Thermal stress and the temperature gradient that balances a current

1. The balance and its assumption

A current and a temperature gradient both push atoms through a solder joint. Let x point along the current, with current density j > 0. Let ρ be the resistivity, e the positive elementary charge, T the local absolute temperature and G = dT/dx. In linear response, with uniform composition and vacancies in local equilibrium, the atomic flux is nDf/(kT). Here n is the number density, D the diffusivity, k Boltzmann's constant and f the force per atom:

f = Z*eρj − (Q*/T)G + Ω dσ/dx.   (1)

The effective charge number Z* is negative for atoms that follow the electrons. The heat of transport Q*, defined for the unstressed solid, is positive for atoms that move toward the cold side. The last term follows from the premise that stress changes an atom's chemical potential by −Ωσ, where Ω is the atomic volume and σ is the mean of the three normal stresses, positive in tension.

Now assume dσ/dx = 0. The two remaining terms have equal magnitude when |G| equals

G₀ = |Z*|eρjT/|Q*|.   (2)

If they oppose, heat flow sets the direction of drift above G₀ and the current sets it below. The assumption to examine is the one that deleted the last term of (1).

Stop and predict: must a uniform temperature gradient create stress?

It need not. Let α be the linear expansion coefficient and θ = Gx the temperature measured from that of the stress-free state. The displacement field αG((x² − y² − z²)/2, xy, xz) has three normal strains αθ and no shear, which is free thermal expansion. A body allowed to widen and bend in this way stays unstressed, and (2) stands. We therefore add a constraint.

2. Dropping the assumption

Take a slab of cubic crystal, normal to x, held so that it can neither widen nor bend. Let it be linearly elastic with constant coefficients, and consider it before diffusion has redistributed any atoms. Let x lie along [100] or [111], where symmetry excludes shear traction on the slab's planes. With ε the strain along x, Hooke's law gives

σₓₓ = Lε − 3Kαθ,   σ = K(ε − 3αθ).   (3)

The bulk modulus is K = (C₁₁ + 2C₁₂)/3, and L is the stiffness along x. For [100], L = C₁₁. For [111], every tensor component of the strain in the cube axes is ε/3, giving normal stresses (C₁₁ + 2C₁₂)ε/3 and shear stresses 2C₄₄ε/3. Projection on [111] adds the first to twice the second, so L = (C₁₁ + 2C₁₂ + 4C₄₄)/3.

Stop and predict: if both faces of the slab are also clamped, may we set ε = 0 everywhere?

No. Mechanical equilibrium requires dσₓₓ/dx = 0, whatever holds the faces. The first part of (3) then gives dε/dx = 3KαG/L, and the second gives

dσ/dx = −3Kα(1 − K/L)G.   (4)

The difference L − K is 2(C₁₁ − C₁₂)/3 for [100] and 4C₄₄/3 for [111], both positive in a stable crystal. For α > 0 the hot side is thus the more compressed, and stress pushes atoms toward the cold side.

3. The corrected balance

Stop and predict: which parameter of (2) will absorb the new force?

The force is proportional to G, so it joins the heat of transport. Inserting (4) into (1) gives

f = Z*eρj − (Q* + Qₛ)G/T,   Qₛ = 3KαΩT(1 − K/L).   (5)

With r = Qₛ/Q*, the balancing gradient becomes

G₁ = |Z*|eρjT/|Q* + Qₛ| = G₀/|1 + r|.   (6)

For r > −1 we have G₁/G₀ = 1 − r + r²/(1 + r). The first relative correction is therefore −r. It contains neither j, ρ nor Z*, so lowering the current does not reduce it.

4. Its size for Pb in eutectic Sn-Pb at 150 °C

Represent the Pb in the joint by a constrained slab of pure fcc Pb carrying j = 1000 A/cm². The compiled values are C₁₁ = 49.66 GPa, C₁₂ = 42.31 GPa and C₄₄ = 14.98 GPa (room temperature, listed by Blaschke), and α = 28.9 ppm/K (293 K, Kaye and Laby). We assume that they hold at 150 °C.

The assumed model parameters are Z* = −30, Q* = +0.25 eV, ρ = 2 × 10⁻⁷ Ω·m and an atomic volume of 0.03 nm³. The results below belong to this model. Equation (2) gives G₀ = 1020 K/cm, and the bulk modulus is 44.8 GPa.

Stop and predict: L is 49.7 GPa along [100] and 64.7 GPa along [111]. Which orientation has the larger correction?

It is [111], because 1 − K/L grows with L.

Along [100]: Qₛ = 0.0303 eV, r = 0.121 and G₁ = 906 K/cm.
Along [111]: Qₛ = 0.0949 eV, r = 0.379 and G₁ = 736 K/cm.

The first correction lowers the threshold by 12% and 38%, respectively. The full expression (6) lowers it by 11% and 28%. For an opposing gradient between G₁ and G₀, equation (2) predicts drift with the electrons, while the atoms in the constrained slab move toward the cold side.

Stop and predict: what changes if Q* has the same magnitude but is negative?

Stress now works against thermomigration, and r changes sign. By (6) the threshold rises above G₀, by 14% along [100] and 61% along [111]. The corrected threshold thus depends on the sign of Q*, which (2) does not contain.

The magnitude of Q* is varied in the plot, which compares G₀ from (2) with G₁ from (6) for both orientations and both signs of Q*, at 150 °C and j = 1000 A/cm² with the other parameters unchanged. Over the range shown, G₁ lies below G₀ for positive Q* and above it for negative Q*, and the gap is wider along [111] than along [100]. The gaps narrow as |Q*| grows, because Qₛ stays fixed and |r| falls.

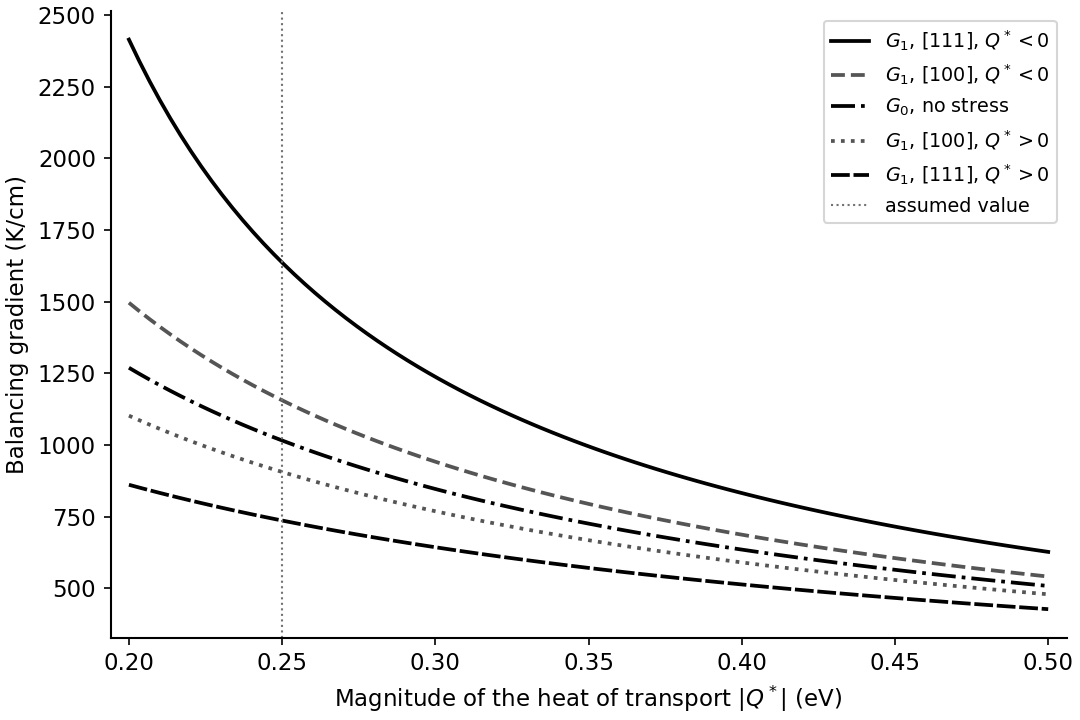

